Dear colleague,

**Problem.** You are to etch away silicon of thickness $T$ = 5 µm above a silicon-germanium stop layer. The thickness spans $T\pm D/2$, so $T$ is the midpoint of the range, and also the mean if the distribution is symmetric. The local silicon etch rate spans $r_0(1\pm u)$, with $0\le u<1$. The selectivity $S$ is the local silicon rate divided by the local stop rate.

I assume the following model parameters, so the results belong to this model:

- total thickness range $D$ = 0.4 µm;
- central etch rate $r_0$ = 10 nm/s, with relative variation $u$ = 0.05;
- selectivity $S$ = 100, the same everywhere;
- stop thickness 20 nm, with an allowed loss $L_a$ = 5 nm.

Each point etches vertically and independently, at rates constant in time, and the etch ends when the last silicon clears. Find (a) the worst-case stop loss, (b) the changes that bring it within the allowance, and (c) the loss if thick silicon etches fast and thin silicon slowly.

**Solution.**

**(a)** Write $h_\pm=T\pm D/2$ and $r_\pm=r_0(1\pm u)$. A point of thickness $h$ and rate $r$ clears at time $h/r$. The end time $t_e$ therefore obeys

$$t_e\le t_c=\frac{h_+}{r_-}=\frac{5.20\ \mu\mathrm{m}}{9.50\ \mathrm{nm/s}}=547\ \mathrm{s}.$$

Once exposed, the stop etches at $r/S$. Provided it is not perforated, the local loss is

$$\ell=\frac rS\left(t_e-\frac hr\right)=\frac{rt_e-h}{S}.$$

This grows with $r$ and $t_e$ and falls with $h$, so $\ell\le L=(r_+t_c-h_-)/S$. Inserting $t_c$ cancels $r_0$:

$$L=\frac{(T+D/2)(1+u)-(T-D/2)(1-u)}{S(1-u)}=\boxed{\frac{2uT+D}{S(1-u)}}.$$

The bound is reached when your wafer has both a thick, slow point, which sets the time, and a thin, fast point, which takes the loss. With the data,

$$L=\frac{500\ \mathrm{nm}+400\ \mathrm{nm}}{100\times 0.95}=9.47\ \mathrm{nm}.$$

The stop is not perforated, as the derivation requires, but the loss exceeds your allowance.

**(b)** Solving $L\le L_a$ for the selectivity gives

$$S\ge\frac{2uT+D}{(1-u)L_a}=189.5.$$

Flattening the silicon at the original selectivity is not enough: with $D=0$, the rate variation still costs $2uT/[S(1-u)]$ = 5.26 nm, which is more than $L_a$. You can instead start from thinner silicon. At unchanged $D$, $u$ and $S$, the condition is

$$T\le\frac{S(1-u)L_a-D}{2u}=0.750\ \mu\mathrm{m}.$$

This limit exceeds $D/2$, so a wafer at the limit still starts with silicon at every point.

**(c)** Return to the original data and take a wafer with just two kinds of region, thick and fast or thin and slow. Their clearing times differ by

$$\frac{h_-}{r_-}-\frac{h_+}{r_+}=\frac{2uT-D}{r_0(1-u^2)}=10.0\ \mathrm{s}.$$

Since $2uT>D$ here, the thin regions clear last. During this interval the stop under the thick regions etches at $r_+/S$ and loses

$$\ell=\frac{2uT-D}{S(1-u)}=1.05\ \mathrm{nm},$$

which is within the allowance. With the same $T$, $D$, $u$ and $S$, the pairing of thickness and rate thus changes your loss by a factor of 9.0.

The stop loss is plotted against $T$ at $u$ = 0.05 and $S$ = 100, for both pairings with $D$ = 0.4 µm and for the worst case with flat silicon. The worst case crosses your allowance at $T$ = 0.750 µm, and flattening lowers that line without changing its slope. With thick regions fast and thin regions slow, the loss vanishes at $T=D/(2u)$ = 4.0 µm, where both clear together; for thinner silicon the thick regions clear last, and the stop under the thin ones takes the loss.

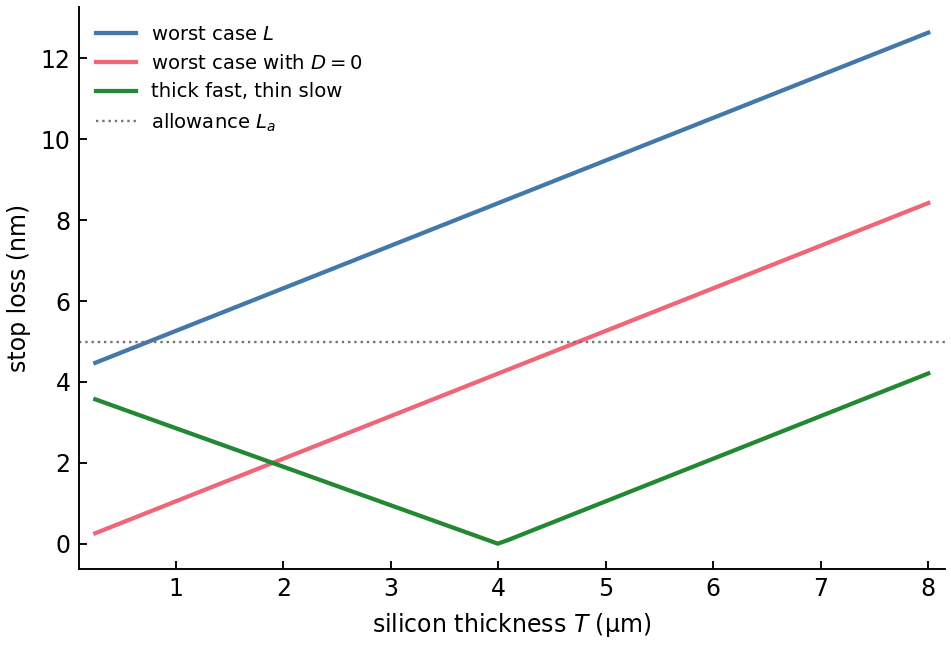

